# Kramers pairs, quaternion matrices and the parameters of an Ir⁴⁺ site

## The data

Consider a model Ir⁴⁺ site with five electrons in three $t_{2g}$ orbitals. Its six states form three doublets. The table gives the two excitation energies and the principal $g$ factors of the lowest doublet. The values are made for the exercise and rounded as data are, and the errors are independent standard deviations.

| Quantity | Value | Error |
|---|---|---|
| $E_1$ (meV) | 594 | 4 |
| $E_2$ (meV) | 693 | 4 |
| $g_x$ | 2.30 | 0.01 |
| $g_y$ | 1.97 | 0.01 |
| $g_z$ | 1.18 | 0.01 |

We seek the spin–orbit constant $\zeta$, the low-symmetry field and the orbital reduction factor $\kappa$, with their errors.

## Time-even operators in a paired basis

For an odd number of electrons, time reversal $T$ satisfies $\langle Tu|Tv\rangle=\langle v|u\rangle$ and $T^2=-1$. Hence

$$\langle u|Tu\rangle=\langle T^2u|Tu\rangle=-\langle u|Tu\rangle=0 .$$

The orthogonal complement of a pair $(u,Tu)$ is again invariant under $T$. A finite-dimensional invariant space therefore has an orthonormal basis $p_1,\dots,p_N,Tp_1,\dots,Tp_N$.

Let the linear operator $H$ commute with $T$, and define $A_{mn}=\langle p_m|H|p_n\rangle$ and $B_{mn}=\langle p_m|H|Tp_n\rangle$. Then

$$\langle Tp_m|H|Tp_n\rangle=\langle Hp_n|p_m\rangle=A_{mn}^*,\qquad \langle Tp_m|H|p_n\rangle=\langle THp_n|T^2p_m\rangle=-B_{mn}^*,$$

so that

$$H=\begin{pmatrix}A&B\\-B^*&A^*\end{pmatrix}.\tag{1}$$

If $H$ is also Hermitian, $A^\dagger=A$ and $B^{\mathsf T}=-B$. These blocks contain $N^2$ and $N(N-1)$ real parameters, in total $N(2N-1)$.

Introduce quaternion units with $i^2=j^2=-1$ and $k=ij=-ji$. For complex $\alpha$ and $\beta$, the correspondence

$$\alpha+\beta j\;\leftrightarrow\;\begin{pmatrix}\alpha&\beta\\-\beta^*&\alpha^*\end{pmatrix}$$

preserves sums and products and turns the quaternion conjugate $\alpha^*-\beta j$ into the adjoint. In terms of Pauli matrices, $i\leftrightarrow i\sigma_z$, $j\leftrightarrow i\sigma_y$ and $k\leftrightarrow i\sigma_x$. Grouping the basis pair by pair makes $H$ the $N\times N$ quaternion matrix

$$Q=A+Bj,\qquad Q^\dagger=A^\dagger-B^{\mathsf T}j=Q .$$

If $v$ is an eigenvector of $H$, then $Tv$ is an orthogonal eigenvector with the same eigenvalue. The complement of this pair is invariant under $H$ and $T$, so repetition yields an eigenbasis of $N$ pairs $(v_n,Tv_n)$. The unitary map $U$ that sends $p_n$ to $v_n$ and $Tp_n$ to $Tv_n$ commutes with $T$ and thus has the form (1). It is a unitary quaternion matrix, an element of the compact symplectic group $\mathrm{Sp}(N)$. Consequently $U^\dagger QU$ is real and diagonal, and each of its $N$ entries occurs twice in the spectrum of $H$.

## The model of the site

We work within $t_{2g}$, set $\hbar=1$, and label the real orbitals $yz,zx,xy$ by $a=x,y,z$. The projected orbital angular momentum is $(L_a)_{bc}=i\,e_{abc}$, with $e_{abc}$ the Levi-Civita symbol. Taking $T$ as complex conjugation followed by $-i\sigma_y$ gives the pairs $p_a=|a\uparrow\rangle$ and $Tp_a=|a\downarrow\rangle$.

The five electrons are described by one hole. Up to a constant, a Hermitian one-electron operator $O$ acts on the hole as $-TOT^{-1}$: time-even terms change sign and time-odd terms keep it.

For $N=3$, Eq. (1) allows 15 parameters. We assume an orthorhombic field with twofold axes $x,y,z$, which is diagonal in these orbitals, and an isotropic spin–orbit coupling with $\zeta>0$. The hole Hamiltonian is

$$H=\operatorname{diag}(\varepsilon_x,\varepsilon_y,\varepsilon_z)-\zeta\,\mathbf L\cdot\mathbf S,\qquad \varepsilon_x+\varepsilon_y+\varepsilon_z=0 .$$

It has three free parameters, whereas its paired spectrum supplies two gaps, so the $g$ factors are needed as well. Its quaternion form is

$$Q=\operatorname{diag}(\varepsilon_x,\varepsilon_y,\varepsilon_z)+\frac{\zeta}{2}\begin{pmatrix}0&-i&j\\ i&0&-k\\ -j&k&0\end{pmatrix}.$$

The matrix $W=\operatorname{diag}(k,j,i)$ belongs to $\mathrm{Sp}(3)$. Since $(-k)(-i)j=-1$, and likewise for the other off-diagonal entries,

$$M=W^\dagger QW=\begin{pmatrix}\varepsilon_x&-\zeta/2&-\zeta/2\\-\zeta/2&\varepsilon_y&-\zeta/2\\-\zeta/2&-\zeta/2&\varepsilon_z\end{pmatrix}.$$

A real orthogonal matrix completes the diagonalisation. Because the off-diagonal entries are negative, the Perron–Frobenius theorem makes the lowest eigenvalue $\lambda_0$ of $M$ simple, with a normalised eigenvector whose components $c_x,c_y,c_z$ can be taken positive.

The ground doublet is the quaternion column $\Psi=(kc_x,jc_y,ic_z)^{\mathsf T}$, whose $2\times2$ blocks are $ic_a\sigma_a$. In a magnetic field $\boldsymbol{\mathcal B}$ we add $\mu_B\boldsymbol{\mathcal B}\cdot(\kappa\mathbf L+2\mathbf S)$, with an isotropic $\kappa>0$ and a spin $g$ factor of 2. The projections onto the doublet are

$$\Psi^\dagger\,2S_z\Psi=\sum_a c_a^2\,\sigma_a\sigma_z\sigma_a=(2c_z^2-1)\sigma_z,\qquad \Psi^\dagger L_z\Psi=ic_xc_y[\sigma_x,\sigma_y]=-2c_xc_y\sigma_z,$$

and their cyclic permutations. Writing the first-order Zeeman term as $-\tfrac12\mu_B\sum_a g_a\mathcal B_a\sigma_a$ gives

$$g_a=2-4c_a^2+\frac{4w}{c_a},\qquad w=\kappa\,c_xc_yc_z .\tag{2}$$

The tabulated $g_a$ are taken to follow this sign convention and these axis labels.

## Inversion

At fixed $w>0$, the right side of Eq. (2) falls monotonically from $+\infty$ to $-\infty$ as $c_a$ runs over the positive axis. Each $g_a$ thus defines one positive root $c_a(w)$, which increases without bound with $w$. As $w\to0$, the sum $\sum_a c_a^2$ tends to $\tfrac14\sum_a\max(0,2-g_a)$, here 0.212. This is below 1, so the normalisation $\sum_a c_a(w)^2=1$ has a unique solution:

$w$ = 0.1623, $c_x$ = 0.4998, $c_y$ = 0.5501, $c_z$ = 0.6690.

The reduction factor follows as $\kappa=w/(c_xc_yc_z)$. For the energies, define

$$s=\sum_a c_a,\qquad t=s\sum_a\frac1{c_a},\qquad r=\frac{s^3}{c_xc_yc_z}.$$

Row $a$ of the eigenvalue equation reads $\varepsilon_a-\lambda_0=\tfrac12\zeta\,(s/c_a-1)$. The matrix $M-\lambda_0$ has eigenvalues $0,E_1,E_2$, so its trace gives $E_1+E_2=\tfrac12\zeta(t-3)$. With $\sum_a\varepsilon_a=0$,

$$\zeta=\frac{2(E_1+E_2)}{t-3},\qquad \varepsilon_a=\frac\zeta2\left(\frac{s}{c_a}-\frac t3\right).\tag{3}$$

Five data have fixed four parameters, which leaves one test. The principal $2\times2$ minors of $M-\lambda_0$ sum to $E_1E_2=\tfrac14\zeta^2(r-2t)$. The model therefore predicts the separation of the excited doublets to be

$$G=\frac\zeta2\sqrt K,\qquad K=(t-3)^2-4(r-2t).\tag{4}$$

## Propagation of errors

We work to first order in the errors. Differentiating Eq. (2) gives

$$\delta c_a=\frac{4\,\delta w/c_a-\delta g_a}{D_a},\qquad D_a=8c_a+\frac{4w}{c_a^2}.$$

Normalisation requires $\sum_a c_a\,\delta c_a=0$, which fixes

$$\delta w=\frac{\sum_a c_a\,\delta g_a/D_a}{4\sum_a 1/D_a}.$$

The auxiliary quantities change by

$$\delta s=\sum_a\delta c_a,\qquad \delta t=\sum_a\left(\frac ts-\frac s{c_a^2}\right)\delta c_a,\qquad \delta r=r\sum_a\left(\frac3s-\frac1{c_a}\right)\delta c_a .$$

The definition of $w$ and Eqs. (3) and (4) then yield

$$\frac{\delta\kappa}{\kappa}=\frac{\delta w}{w}-\sum_a\frac{\delta c_a}{c_a},\qquad \frac{\delta\zeta}{\zeta}=\frac{\delta E_1+\delta E_2}{E_1+E_2}-\frac{\delta t}{t-3},$$

$$\delta\varepsilon_a=\varepsilon_a\frac{\delta\zeta}{\zeta}+\frac\zeta2\left(\frac{\delta s}{c_a}-\frac{s\,\delta c_a}{c_a^2}-\frac{\delta t}{3}\right),\qquad \frac{\delta G}{G}=\frac{\delta\zeta}{\zeta}+\frac{(t+1)\,\delta t-2\,\delta r}{K}.$$

After substitution, each variation is a linear combination of the five independent data errors. Its variance is the sum of the squared coefficients, each multiplied by the variance of its datum.

| Parameter of the model | Value | Standard deviation |
|---|---|---|
| $\zeta$ (meV) | 419.7 | 1.9 |
| $\varepsilon_x$ (meV) | 82.9 | 1.6 |
| $\varepsilon_y$ (meV) | 16.9 | 1.5 |
| $\varepsilon_z$ (meV) | -99.7 | 1.3 |
| $\kappa$ | 0.883 | 0.004 |

The energies contribute 1.8 meV to the standard deviation of $\zeta$, and the $g$ factors contribute the smaller amount 0.23 meV, the two adding in quadrature. In the cubic limit, $c_a=1/\sqrt3$ and $t=9$, every coefficient in $\delta t$ vanishes, and errors in the $g$ factors drop out of $\zeta$ at first order.

The $xy$ orbital has the lowest hole energy. The errors of the $\varepsilon_a$ are correlated, so the error of a difference is computed from the difference of their variations. This gives a rhombic splitting $\varepsilon_x-\varepsilon_y$ of 66.0 ± 2.9 meV, more than ten standard deviations from the value zero of a field tetragonal about $z$.

The factor $g_x$ is varied in the plot of the orbital energies from Eq. (3), with $g_y$ = 1.97, $g_z$ = 1.18 and $E_1+E_2$ = 1287 meV held fixed. The curves $\varepsilon_x$ and $\varepsilon_y$ cross at $g_x=g_y$, where the field is tetragonal, and are 66.0 meV apart at the tabulated $g_x$ = 2.30. The energy $\varepsilon_z$ of the $xy$ orbital stays lowest over the whole range shown.

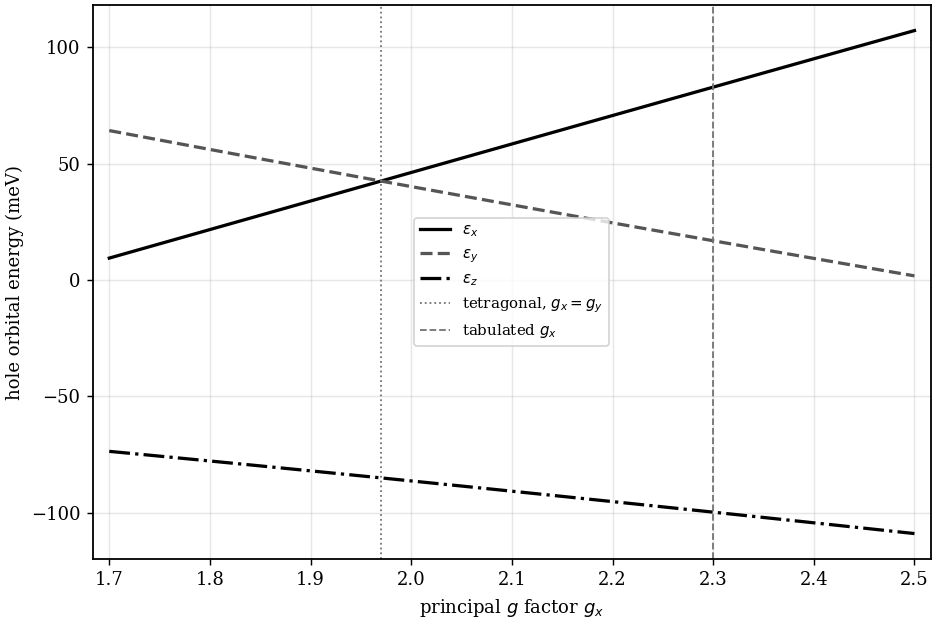

Finally, Eq. (4) predicts $G$ = 102.2 ± 1.4 meV, while the data give $E_2-E_1$ = 99 ± 5.7 meV. The prediction depends on the energies through their sum, which is uncorrelated with their difference because the two errors are equal. The variances therefore add, and the residual $E_2-E_1-G$ is -3.2 ± 5.8 meV. It is smaller in magnitude than its standard deviation, so the four-parameter model is consistent with all five data.